# Isotope fraction reaching the interface through an exchanging oxide

An oxide film of thickness $L$ = 3 nm, a model for HfO₂ on Si, is annealed in ¹⁸O₂ at $T$ = 900 K. Oxygen crosses the film and is consumed at the interface, but on the way it trades places with oxygen of the lattice. What fraction $\varphi$ of the arriving oxygen carries the ¹⁸O label, and how does that fraction respond when one condition is changed? At each **Predict**, decide on a sign and estimate a size before reading on.

## The model

The depth $x$ runs from the gas at $x=0$ to the interface at $x=L$. The premises are these.

1. The film is uniform and of fixed thickness. It holds immobile lattice oxygen at a constant concentration $N$, and mobile oxygen at a concentration $c(x,t)$ that diffuses without drift, with a constant diffusivity $D$.
2. Each mobile atom swaps with a lattice atom at a rate $k$ that is independent of $c$. Both isotopes have the same $D$ and $k$.
3. The gas holds the mobile oxygen at the surface at the concentration $c_0$ and keeps it fully labelled.
4. The interface is a perfect sink: the mobile concentration of each isotope vanishes there.
5. At $t=0$ the film contains no mobile oxygen and no label.

Let $c_{18}$ be the labelled part of $c$, and $f$ the labelled fraction of the lattice. Per unit volume, label leaves the mobile pool at the rate $kc_{18}(1-f)$ and returns at the rate $k(c-c_{18})f$. The net loss is $k(c_{18}-cf)$, so

$$\frac{\partial c_{18}}{\partial t}=D\frac{\partial^2c_{18}}{\partial x^2}-k(c_{18}-cf),\qquad N\frac{\partial f}{\partial t}=k(c_{18}-cf).\tag{1}$$

**Predict.** Does exchange reduce the total oxygen flux to the interface?

It does not, because each swap removes one mobile atom and releases another. The total obeys $\partial c/\partial t=D\,\partial^2c/\partial x^2$, with the steady profile and flux

$$c=c_0(1-x/L),\qquad J=Dc_0/L.$$

Departures from this profile decay as sine modes with rates $n^2\pi^2D/L^2$, where $n=1,2,\dots$; for the label at $f=0$ each rate is larger by $k$. Mobile transport is therefore steady for $t\gg t_m=L^2/(\pi^2D)$. Since $c_{18}\le c_0$ and $f\ge0$, the second of equations (1) gives $f\le t/\tau$, where $\tau=N/(kc_0)$. We work in the window

$$t_m\ll t\ll\tau,$$

in which we take the mobile transport as steady and set $f=0$.

## The arriving fraction

Define the exchange length $l=\sqrt{D/k}$, the reduced thickness $u=L/l$, the reduced depth $s=x/L$ and the profile $y=c_{18}/c_0$. With primes for derivatives in $s$, the first of equations (1) becomes

$$y''=u^2y,\qquad y(0)=1,\qquad y(1)=0,$$

and its solution is

$$y=\frac{\sinh[u(1-s)]}{\sinh u}.\tag{2}$$

**Predict.** The label decays over the length $l$. Is the arriving fraction then $e^{-u}$?

The fraction is a ratio of fluxes. The labelled flux at the interface is $J_{18}=-Jy'(1)$, so

$$\boxed{\varphi=\frac{J_{18}}{J}=\frac{u}{\sinh u}=\frac{L/l}{\sinh(L/l)}}\tag{3}$$

Written as $\varphi=e^{-u}\,2u/(1-e^{-2u})$, this exceeds $e^{-u}$, because $1-e^{-2u}<2u$. The remaining fraction $1-\varphi$ is unlabelled oxygen that exchange has released from the lattice.

For the reference case take the assumed values $D$ = 100 nm²/s, $k$ = 100 s⁻¹, $c_0$ = 1 × 10¹⁷ cm⁻³ and $N$ = 5 × 10²² cm⁻³. All numerical results belong to this model film and are not properties of HfO₂. They start with $l$ = 1 nm, $u$ = 3 and $\varphi$ = 0.299, against $e^{-u}$ = 0.0498. An anneal of 60 s lies inside the window, since $t_m$ = 0.00912 s and $\tau$ = 5000 s.

## One coefficient for the responses

Differentiating equation (3) defines the sensitivity

$$S=-\frac{d\ln\varphi}{d\ln u}=u\coth u-1.\tag{4}$$

It is positive because $\tanh u<u$. It tends to $u^2/3$ for small $u$ and to $u-1$ for large $u$; in the reference case $S$ = 2.01. With $u=L\sqrt{k/D}$ and $J_{18}=\varphi Dc_0/L$, small changes give

$$\delta\ln\varphi=-S\,\delta\ln L-\frac S2\,\delta\ln k+\frac S2\,\delta\ln D,\tag{5}$$

$$\delta\ln J_{18}=\delta\ln c_0-(1+S)\,\delta\ln L-\frac S2\,\delta\ln k+\left(1+\frac S2\right)\delta\ln D.\tag{6}$$

For a finite change from $u$ to $u_1$, holding $S$ at its reference value gives the quick estimate

$$\varphi_{\rm est}=\varphi\,(u_1/u)^{-S}.\tag{7}$$

**Predict.** Does this estimate err upward or downward?

The derivative $dS/du=(\sinh u\cosh u-u)/\sinh^2u$ is positive, so $\ln\varphi$ is a concave function of $\ln u$. Equation (7) is the tangent to that curve and lies above it. The estimate is too high for a change in either direction.

How far from the reference case can the estimate be trusted? The plot compares the exact fraction (3) with the estimate (7) and with $e^{-u}$ on logarithmic axes, where the estimate, with $S$ held at 2.01, is a straight line that touches the exact curve at $u$ = 3. The estimate is close near that point but lies increasingly too high on both sides, even exceeding 1 at small $u$, while $e^{-u}$ is too low throughout.

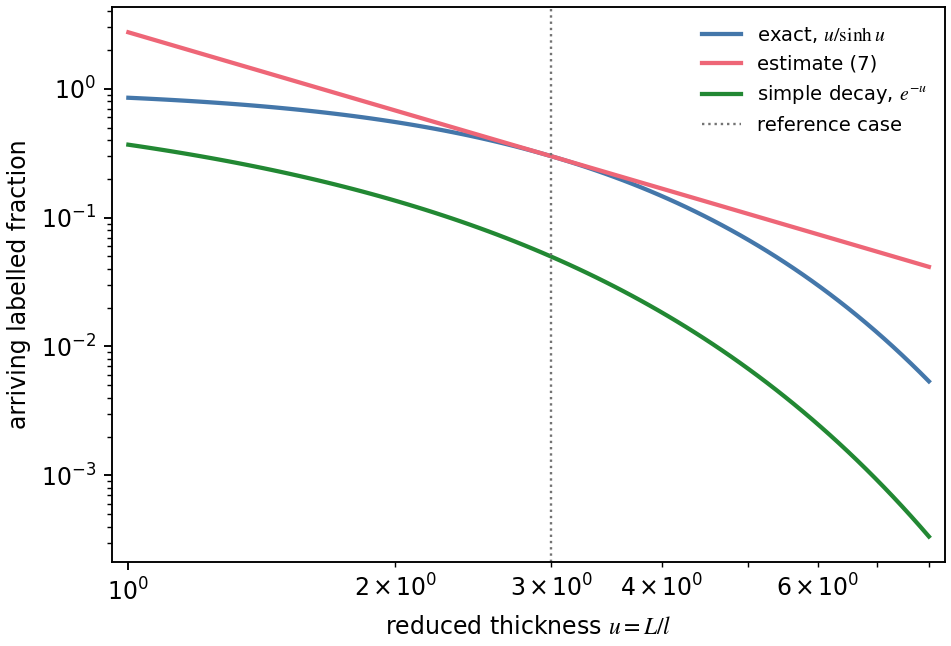

## Change 1: the thickness

**Predict.** The film is made 4 nm thick, then 2 nm, then twice as thick as the reference. Which responds more strongly, the fraction or the labelled flux?

*Reasoning.* The group $u^2=kL^2/D$ is the exchange rate multiplied by the diffusion time $L^2/D$. A thicker film leaves more time for exchange, so $\varphi$ falls. Equation (7) estimates 0.168 at 4 nm and 0.678 at 2 nm. The labelled flux responds more strongly, since the total flux also falls as $1/L$.

*Calculation.* Equation (3) gives 0.147 at 4 nm and 0.551 at 2 nm, both below their estimates. For the doubled thickness, $\sinh2u=2\sinh u\cosh u$ gives

$$\varphi(2u)=\frac{\varphi(u)}{\cosh u}.$$

The fraction is divided by 10.1 and becomes 0.0297. The labelled flux is divided by 20.1.

## Change 2: the exchange rate or the diffusivity

**Predict.** Double $k$, or double $D$, or double both. Which of these leaves $\varphi$ unchanged?

*Reasoning.* Faster exchange strips more label from the mobile pool, while faster diffusion shortens the time available for stripping. Doubling $k$ multiplies $u$ by $\sqrt2$, and the estimate of $\varphi$ falls to 0.149. Doubling $D$ divides $u$ by $\sqrt2$, and the estimate rises to 0.602. Doubling both leaves $u$, and hence $\varphi$, unchanged.

*Calculation.* Doubling $k$ gives $\varphi$ = 0.122 at an unchanged total flux. Doubling $D$ gives $\varphi$ = 0.516 and doubles the total flux, so the labelled flux grows by a factor of 3.45. Doubling both doubles each flux. It follows that a value of $\varphi$ at known $L$ fixes the ratio $k/D$ and leaves the separate values of $k$ and $D$ open.

## Change 3: the temperature

Assume Arrhenius laws with constant prefactors, $D\propto e^{-E_D/k_{\rm B}T}$ and $k\propto e^{-E_k/k_{\rm B}T}$, where $k_{\rm B}$ is the Boltzmann constant. The assumed activation energies are $E_D$ = 1.0 eV and $E_k$ = 1.5 eV, and $c_0$ is held fixed.

**Predict.** The anneal is run at $T_1$ = 950 K. Does the labelled fraction rise? Does the labelled flux?

*Reasoning.* Heating speeds up both processes, and the one with the higher activation energy gains more. Equations (5) and (6) give

$$\frac{d\ln\varphi}{dT}=-\frac{S(E_k-E_D)}{2k_{\rm B}T^2},\qquad \frac{d\ln J_{18}}{dT}=\frac{E_D-S(E_k-E_D)/2}{k_{\rm B}T^2}.$$

The fraction falls on heating when $E_k>E_D$. The labelled flux rises when $E_k<E_D(1+2/S)$, a threshold of 1.99 eV at the reference temperature. The assumed $E_k$ meets both conditions, so we expect more label to arrive while it makes up a smaller share of the oxygen.

*Calculation.* With $b=1/(k_{\rm B}T)-1/(k_{\rm B}T_1)$, the total flux grows by $e^{bE_D}$ = 1.97, and

$$u_1=u\,e^{b(E_k-E_D)/2}.$$

Thus $u_1$ = 3.55. The fraction falls to 0.203, against an estimate of 0.213, while the labelled flux grows by a factor of 1.34. If the two activation energies are interchanged, the same heating lowers $u$ to 2.53 and raises $\varphi$ to 0.405. The sign of the response of $\varphi$ is that of $E_D-E_k$.

## Change 4: the oxygen supply

**Predict.** The ¹⁸O₂ pressure is raised until $c_0$ has doubled. Is the arriving oxygen richer in label?

*Reasoning.* By premise 2, the chance that a mobile atom crosses without exchanging is independent of how many others are crossing. The fraction should stay the same.

*Calculation.* Both $J$ and $J_{18}$ are proportional to $c_0$, which cancels in equation (3). Each flux doubles, and $\varphi$ remains 0.299. The lattice takes up label twice as fast, however, so $\tau$ falls to 2500 s and the window of validity shortens.

## Change 5: a weaker sink

Replace premise 4 by a finite uptake, $-D\,\partial c/\partial x=hc$ at $x=L$, with the same transfer velocity $h$ for both isotopes. A non-exchanging interface layer of thickness $d$ and diffusivity $D_i$ acts in this way, with $h=D_i/d$, if its transport is steady, the mobile concentration is continuous and a perfect sink lies behind it. Define $B=hL/D$, and keep the premises of steady transport and $f=0$.

**Predict.** Oxygen now accumulates in front of the interface. Does the labelled fraction rise or fall, and how far can it move?

*Reasoning.* An atom that is turned back at the interface spends more time in the film and has more chances to exchange, so the fraction should fall. As $B\to0$ the total concentration becomes uniform, and the label profile, now flat at the interface, becomes $\cosh[u(1-s)]/\cosh u$. The arriving fraction tends to $1/\cosh u=\varphi/(1+S)$, which is 0.0993.

*Calculation.* The boundary condition reads $-y'(1)=By(1)$, and the profiles are

$$\frac c{c_0}=1-\frac{Bs}{1+B},\qquad y=\frac{\cosh[u(1-s)]+(B/u)\sinh[u(1-s)]}{\cosh u+(B/u)\sinh u}.$$

Each flux is $h$ times its concentration at $s=1$. In units of $Dc_0/L$, the total flux is $B/(1+B)$ and the labelled flux is $B/[\cosh u+(B/u)\sinh u]$. Their ratio is

$$\varphi_B=\frac{1+B}{\cosh u+(B/u)\sinh u}=\varphi\,\frac{1+B}{1+S+B}.\tag{8}$$

This rises monotonically from $\varphi/(1+S)$ at $B\to0$ to $\varphi$ at $B\to\infty$. For an assumed $B$ = 1, the total flux is halved and the fraction falls to 0.149.

## Change 6: a longer anneal

Restore the perfect sink and keep the mobile transport steady, but let the lattice accumulate label.

**Predict.** In which direction does the arriving fraction drift, and what limits the drift?

*Reasoning.* A labelled lattice returns some label to the mobile pool, so the fraction rises. The share $1-\varphi$ of the arriving oxygen comes from the lattice, whose labelled fraction is at most $t/\tau$. The rise should therefore be at most $(1-\varphi)t/\tau$.

*Calculation.* The profile now obeys $y''=u^2[y-(1-s)f]$. Multiply by $w=\sinh(us)/\sinh u$, which satisfies $w''=u^2w$, and integrate twice by parts. The arriving fraction $\Phi(t)=-y'(1)$ is then

$$\Phi(t)=\varphi+u^2\int_0^1(1-s)\,f(s,t)\,w(s)\,ds.\tag{9}$$

For $f=1$ the last term equals $1-\varphi$, so $0\le f\le t/\tau$ proves the predicted bound. To first order in $t/\tau$, equation (1) gives $f=(t/\tau)\,y$, with $y$ from equation (2). The product $yw$ is symmetric about $s=1/2$, so the factor $1-s$ may be replaced by $1/2$ in the integral. Using

$$\int_0^1\sinh(us)\sinh[u(1-s)]\,ds=\frac12\left(\cosh u-\frac{\sinh u}{u}\right),$$

we obtain, to this order,

$$\Phi(t)=\varphi\left(1+\frac{S\,t}{4\tau}\right).\tag{10}$$

After 60 s the first-order rise in the fraction is 0.0018, and the bound is 0.0084. Doubling either the time or $c_0$ doubles both numbers.

## The responses side by side

The table holds for steady transport and $f=0$. Fluxes are divided by their values in the reference case.

| Change | $u$ | Estimate (7) | Arriving fraction | Total flux | Labelled flux |
|---|---|---|---|---|---|
| Reference | 3 | – | 0.299 | 1 | 1 |
| $L$ = 2 nm | 2 | 0.678 | 0.551 | 1.50 | 2.76 |
| $L$ = 4 nm | 4 | 0.168 | 0.147 | 0.750 | 0.367 |
| $L$ doubled | 6 | 0.0741 | 0.0297 | 1/2 | 0.0497 |
| $k$ doubled | 4.24 | 0.149 | 0.122 | 1 | 0.407 |
| $D$ doubled | 2.12 | 0.602 | 0.516 | 2 | 3.45 |
| 950 K, $E_k>E_D$ | 3.55 | 0.213 | 0.203 | 1.97 | 1.34 |
| 950 K, energies interchanged | 2.53 | 0.422 | 0.405 | 2.77 | 3.74 |
| $c_0$ doubled | 3 | – | 0.299 | 2 | 2 |
| Weak sink, $B$ = 1 | 3 | – | 0.149 | 0.500 | 0.249 |

**Predict.** With the original activation energies, which thickness restores the reference fraction at 950 K, and what happens to the labelled flux?

Since $\varphi$ decreases monotonically with $u$, restoring the fraction means restoring $u$. The film must be thinned to $Le^{-b(E_k-E_D)/2}$ = 2.53 nm. Both fluxes then exceed their reference values by the factor $e^{b(E_k+E_D)/2}$ = 2.34, and the oxygen reaching the interface again has the labelled fraction 0.299.